# Thermal mixing of several spin species

## Premises and conventions

A rigid lattice of volume $V$ carries several species of nuclear spins. Species $k$ has number density $n_k$, spin $I_k$ and gyromagnetic ratio $\gamma_k$. The spin at site $j$ has the magnetic moment $\boldsymbol\mu_j=\gamma_j\hbar\mathbf I_j$, whose square is $m_j^2=\gamma_j^2\hbar^2I_j(I_j+1)$; the common value for species $k$ is written $m_k^2$. We use SI units, take the field $B>0$ along $z$, and call $\beta=1/k_BT$ the inverse temperature.

The Hamiltonian consists of one Zeeman term for each species and the dipolar coupling of all pairs, like and unlike:

$$
H=\sum_k Z_k+H_d,\qquad Z_k=-B\sum_{j\in k}\mu_{jz},\qquad H_d=\frac{\mu_0}{4\pi}\sum_{j<l}\frac{\boldsymbol\mu_j\cdot\mathsf D_{jl}\cdot\boldsymbol\mu_l}{r_{jl}^3}. \tag{1}
$$

Here $r_{jl}$ is the distance between two sites, $\mathbf e_{jl}$ is the unit vector joining them, and $\mathsf D_{jl}=\mathsf 1-3\,\mathbf e_{jl}\mathbf e_{jl}$. Each $Z_k$, and $H_d$ as a whole, is called a *reservoir* and denoted by $H_i$, so that the index $i$ runs over the species and over $d$. The derivation rests on four premises.

1. **Isolation.** Equation (1) is the whole Hamiltonian. There is no quadrupole coupling, and the spins exchange no energy with the lattice after their preparation.

2. **Prepared state.** Each reservoir starts with an inverse temperature of its own:
$$
\rho=\frac1Q\exp\Big(-\sum_i\beta_iH_i\Big),\qquad Q=\operatorname{Tr}\exp\Big(-\sum_i\beta_iH_i\Big). \tag{2}
$$
The spin space has a finite dimension $\mathcal N$, so $Q$ is finite for either sign of each $\beta_i$. The entropy assigned to the spins is that of the state (2) with the same mean reservoir energies.

3. **High temperature.** The product of $|\beta_i|$ and the energy of one spin in reservoir $i$ is much less than 1. Energies are kept to first order in the $\beta_i$ and the entropy to second order.

4. **Contact.** At fields up to a value $B_c$, the dipolar coupling exchanges energy among all reservoirs until their mean energies are those of a canonical state with a single $\beta$. This is the spin-temperature hypothesis. Above $B_c$ the exchange stops, and the magnetisation of each species is constant. The sharp threshold is part of the model.

## Traces of the reservoirs

Write $\langle A\rangle_0=\operatorname{Tr}A/\mathcal N$. The trace is invariant under rotations. For a single spin, the average of a component of $\boldsymbol\mu_j$ therefore vanishes, and the average of a product of two components is proportional to $\delta_{\alpha\alpha'}$. The three diagonal terms add up to $m_j^2$, which fixes the constant:

$$
\langle\mu_{j\alpha}\rangle_0=0,\qquad\langle\mu_{j\alpha}\mu_{j\alpha'}\rangle_0=\tfrac13m_j^2\,\delta_{\alpha\alpha'}. \tag{3}
$$

The trace also factorises over sites, so a product of moment components averages to zero whenever some site occurs in it just once. This gives $\langle H_i\rangle_0=0$ for every reservoir, and $\langle Z_kZ_{k'}\rangle_0=0$ for different species. It also gives $\langle Z_kH_d\rangle_0=0$, because a dipolar term contains two different sites and the single Zeeman factor cannot match both.

In $Z_k^2$ the surviving terms are the $n_kV$ squares of single moments:

$$
\langle Z_k^2\rangle_0=VC_kB^2,\qquad C_k=\tfrac13n_k\gamma_k^2\hbar^2I_k(I_k+1). \tag{4}
$$

We call $C_k$ the Curie constant of species $k$ and write $C=\sum_kC_k$.

In $H_d^2$ the product of two different pairs contains an unmatched site, so the surviving terms are the squares of single pairs. By (3), each contributes

$$
\Big(\frac{\mu_0}{4\pi}\Big)^2\frac1{r_{jl}^6}\,\frac{m_j^2}{3}\,\frac{m_l^2}{3}\sum_{\alpha,\alpha'}(\mathsf D_{jl})_{\alpha\alpha'}^2 .
$$

The symmetric tensor $\mathsf D_{jl}$ has the eigenvalues $1,1,-2$, so the sum of its squared elements is 6. Summing over ordered pairs and dividing by 2, we find

$$
\langle H_d^2\rangle_0=\frac13\Big(\frac{\mu_0}{4\pi}\Big)^2\sum_{j\ne l}\frac{m_j^2m_l^2}{r_{jl}^6}\equiv VCB_L^2. \tag{5}
$$

The last equality defines the *local field* $B_L$, which refers to the full dipolar Hamiltonian and the total Curie constant. All these results combine into

$$
\langle H_iH_{i'}\rangle_0=VC_iB_i^2\,\delta_{ii'}, \tag{6}
$$

where $(C_i,B_i)$ means $(C_k,B)$ for a Zeeman reservoir and $(C,B_L)$ for the dipolar reservoir.

## Energy, magnetisation and entropy

Expand the exponential in $Q$. The linear term has zero trace, and (6) removes the cross terms from the quadratic one:

$$
\ln Q=\ln\mathcal N+\frac V2\sum_iC_iB_i^2\beta_i^2. \tag{7}
$$

By the cyclic property of the trace, the mean energy of reservoir $i$ is $E_i=-\partial\ln Q/\partial\beta_i$, although the $H_i$ do not all commute. The magnetisation of species $k$ follows from $E_k=-VM_kB$. Hence

$$
E_i=-VC_iB_i^2\beta_i,\qquad M_k=C_kB\beta_k. \tag{8}
$$

The second relation is Curie's law. Since $C_k>0$, a negative $\beta_k$ means a magnetisation opposed to the field, whatever the sign of $\gamma_k$. The entropy $S=-k_B\operatorname{Tr}\rho\ln\rho$ is

$$
\frac S{k_B}=\ln Q+\sum_i\beta_iE_i=\ln\mathcal N-\frac V2\sum_iC_iB_i^2\beta_i^2. \tag{9}
$$

## Contact at fixed field

Let the spins be in the state (2) at a fixed mixing field $B_m\le B_c$. The Hamiltonian is independent of time and the spins are isolated, so the total energy is conserved. By premise 4 all reservoirs end with a common inverse temperature $\beta_f$. Equating the initial and final sums of the energies (8) gives

$$
\sum_iC_iB_i^2\beta_i=\beta_f\sum_iC_iB_i^2,
$$

and therefore

$$
\boxed{\;\beta_f=\frac{\sum_iC_iB_i^2\beta_i}{\sum_iC_iB_i^2}=\frac{B_m^2\sum_kC_k\beta_k+CB_L^2\beta_d}{C\,(B_m^2+B_L^2)}\;} \tag{10}
$$

The final inverse temperature is a mean of the initial ones with the positive weights $C_iB_i^2$, so it lies between the smallest and the largest of them.

The entropy change follows from (9):

$$
\Delta S=\frac{k_BV}2\sum_iC_iB_i^2\,(\beta_i^2-\beta_f^2)=\frac{k_BV}2\sum_iC_iB_i^2\,(\beta_i-\beta_f)^2. \tag{11}
$$

The two sums differ by $2\beta_f\sum_iC_iB_i^2(\beta_i-\beta_f)$, which vanishes by (10). Thus $\Delta S>0$, and the mixing is irreversible, unless all the $\beta_i$ were equal at the start.

After mixing, Curie's law reads $M_k=C_kB_m\beta_f$ for every species. For any two species $a$ and $b$, and provided $\beta_f\ne0$,

$$
\frac{M_a}{M_b}=\frac{C_a}{C_b}=\frac{n_a\gamma_a^2I_a(I_a+1)}{n_b\gamma_b^2I_b(I_b+1)}. \tag{12}
$$

The preparation sets the common factor $\beta_f$ and drops out of the ratio. If $\beta_f=0$, all the magnetisations vanish.

## Remagnetisation and the sign of the temperature

Now raise the field so slowly that the spins keep a single $\beta$ up to $B_c$. The equation of motion $i\hbar\dot\rho=[H,\rho]$ implies $\operatorname{Tr}(\dot\rho H)=0$. The total energy therefore changes through the field dependence of $H$, as $dE=-VM\,dB$, where $M=\sum_kM_k$. Inserting $E=-VC(B^2+B_L^2)\beta$ and $M=CB\beta$ from (8), we obtain

$$
(B^2+B_L^2)\,d\beta+2\beta B\,dB=\beta B\,dB,\qquad\text{or}\qquad\frac{d\beta}{dB}=-\frac{B\beta}{B^2+B_L^2}.
$$

The solution that starts from $\beta_f$ at $B_m$ is

$$
\beta(B)=\beta_f\sqrt{\frac{B_m^2+B_L^2}{B^2+B_L^2}},\qquad B_m\le B\le B_c. \tag{13}
$$

Along this path $\beta^2(B^2+B_L^2)$ is constant, and so is the entropy (9).

Above $B_c$ each $M_k$ is constant, so Curie's law makes $\beta_kB$ constant. All species leave $B_c$ with the same inverse temperature, and at a final field $B_0>B_c$ they share the Zeeman inverse temperature

$$
\beta_R=\beta_f\,\frac{B_c}{B_0}\sqrt{\frac{B_m^2+B_L^2}{B_c^2+B_L^2}}. \tag{14}
$$

The ratio (12) thus survives remagnetisation. The factor multiplying $\beta_f$ is positive, so the sign of the temperature survives as well.

Consider two species, with $a$ inverted ($\beta_a<0$) and $b$ not ($\beta_b\ge0$) at the start of the contact. By (10) and (14), the remagnetised sample has a negative Zeeman temperature precisely when

$$
C_a|\beta_a|>C_b\beta_b+C\,\frac{B_L^2}{B_m^2}\,\beta_d. \tag{15}
$$

If there is no initial dipolar order ($\beta_d=0$), the temperature is negative when the inverted species had the larger $C_k|\beta_k|$, that is, the larger magnitude of magnetisation. If $\beta_d>0$, the inverted species must exceed the other by more than the last term of (15).

## A complete cycle

Let the spins be prepared at $B_0$, with the lattice at temperature $T_0$ and $\beta_0=1/k_BT_0$. Write their magnetisations as $M_k=p_kC_kB_0\beta_0$, so that $p_k=1$, $0$ and $-1$ describe an equilibrated, a saturated and an inverted species. Take $\beta_d=0$.

The field is stepped down to $B_m$ so quickly that $\rho$ does not change. Since $Z_k$ is proportional to $B$, an unchanged exponent in (2) means that $\beta_kB$ and $\beta_d$ are unchanged. Contact therefore begins with $\beta_k=p_k\beta_0B_0/B_m$, and (10) becomes

$$
\beta_f=\beta_0\,\bar p\,\frac{B_0B_m}{B_m^2+B_L^2},\qquad\bar p=\frac1C\sum_kC_kp_k. \tag{16}
$$

After the slow return to $B_0$, equation (14) gives every species the same fraction $p'$ of its equilibrium magnetisation:

$$
p'=\frac{\beta_R}{\beta_0}=\eta\,\bar p,\qquad\eta=\frac{B_m}{\sqrt{B_m^2+B_L^2}}\;\frac{B_c}{\sqrt{B_c^2+B_L^2}}<1. \tag{17}
$$

The cycle multiplies the total magnetisation by $\eta$ and divides it among the species in proportion to their Curie constants.

## Numerical illustration: a model of NaF

Take a rock-salt lattice with the cubic lattice constant of NaF, $L$ = 4.63 Å (compiled value, listed by Wikipedia). Species $a$ represents $^{19}$F, with the assumed parameters $I_a$ = 0.5 and $\gamma_a/2\pi$ = 40 MHz/T. Species $b$ represents $^{23}$Na, with the assumed parameters $I_b$ = 1.5 and $\gamma_b/2\pi$ = 11 MHz/T. The threshold is assumed to be $B_c$ = 3 mT. The results below belong to this model.

Both species have the density $n=4/L^3$. Equation (12) then gives $C_a/C_b$ = 2.64, so fluorine has the larger Curie constant.

The sites lie at $(L/2)(\nu_1,\nu_2,\nu_3)$ with integers $\nu_1,\nu_2,\nu_3$. A site holds the same species as the origin when $\nu_1+\nu_2+\nu_3$ is even, and the other species when it is odd. Summing $(\nu_1^2+\nu_2^2+\nu_3^2)^{-3}$ over the infinite lattice without the origin gives $\sigma_e$ = 1.807 for the even sites and $\sigma_o$ = 6.595 for the odd sites. With $C=n(m_a^2+m_b^2)/3$, equation (5) for the bulk crystal becomes

$$
B_L^2=\Big(\frac{\mu_0}{4\pi}\Big)^2\Big(\frac2L\Big)^6\,\frac{\sigma_e\,(m_a^4+m_b^4)+2\sigma_o\,m_a^2m_b^2}{m_a^2+m_b^2}, \tag{18}
$$

which yields $B_L$ = 0.419 mT.

Prepare the spins at $B_0$ = 1 T and $T_0$ = 300 K, and mix them at $B_m$ = 1 mT. The largest Zeeman splitting satisfies $\hbar\gamma_aB_0/k_BT_0$ = 6.4 × 10⁻⁶, in accord with premise 3. After the downward step, a species with $p_k=\pm1$ has a temperature of $\pm$0.300 K. The normalised weights in (10) are 0.617 for fluorine, 0.233 for sodium and 0.149 for the dipolar reservoir, and $\eta$ = 0.914. Equations (16) and (17) give the following results, with $T_f=1/k_B\beta_f$ and $T_R=1/k_B\beta_R$.

| Preparation | $p_a$ | $p_b$ | $\bar p$ | $T_f$ (K) | $p'$ | $T_R$ (K) |
|---|---|---|---|---|---|---|
| Na saturated | $1$ | $0$ | 0.726 | 0.486 | 0.663 | 453 |
| F saturated | $0$ | $1$ | 0.274 | 1.28 | 0.251 | 1200 |
| Na inverted | $1$ | $-1$ | 0.451 | 0.781 | 0.412 | 728 |
| F inverted | $-1$ | $1$ | −0.451 | −0.781 | −0.412 | −728 |

In each row the final ratio $M_a/M_b$ is 2.64. A saturated species regains magnetisation from its partner without exchanging energy with the lattice. Inverting sodium leaves the temperature positive, whereas inverting fluorine brings both species back to $B_0$ at a negative temperature.

Little magnetisation survives mixing well below the local field, where the dipolar reservoir carries most of the weight in (10), whereas above $B_L$ the fraction $p'$ levels off close to $\bar p$. The curves show (17) for the four preparations as the mixing field rises, on a logarithmic scale, to $B_c$ = 3 mT, with $B_L$ = 0.419 mT and $\beta_d=0$. The mixing field sets the size of $p'$ but not its sign, which is negative only for inverted fluorine.

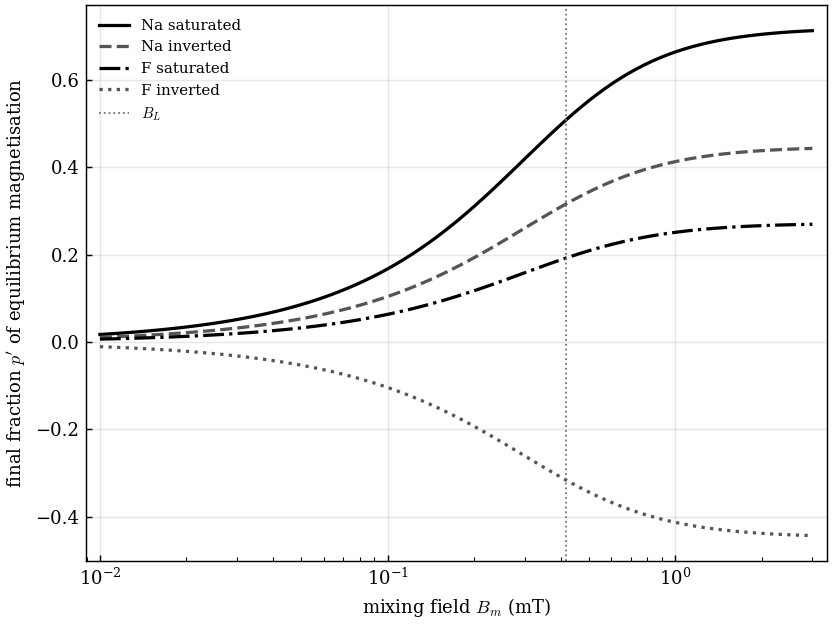

The sign in the last row depends on the dipolar preparation. For the same $p_a$ and $p_b$, the two sides of (15) become equal at the dipolar temperature $T_d=T_0B_L^2/(|\bar p|B_0B_m)$ = 0.116 K. If the dipolar reservoir starts at a positive temperature below this value, the final temperature is positive even though the inverted species had the larger $C_k|\beta_k|$.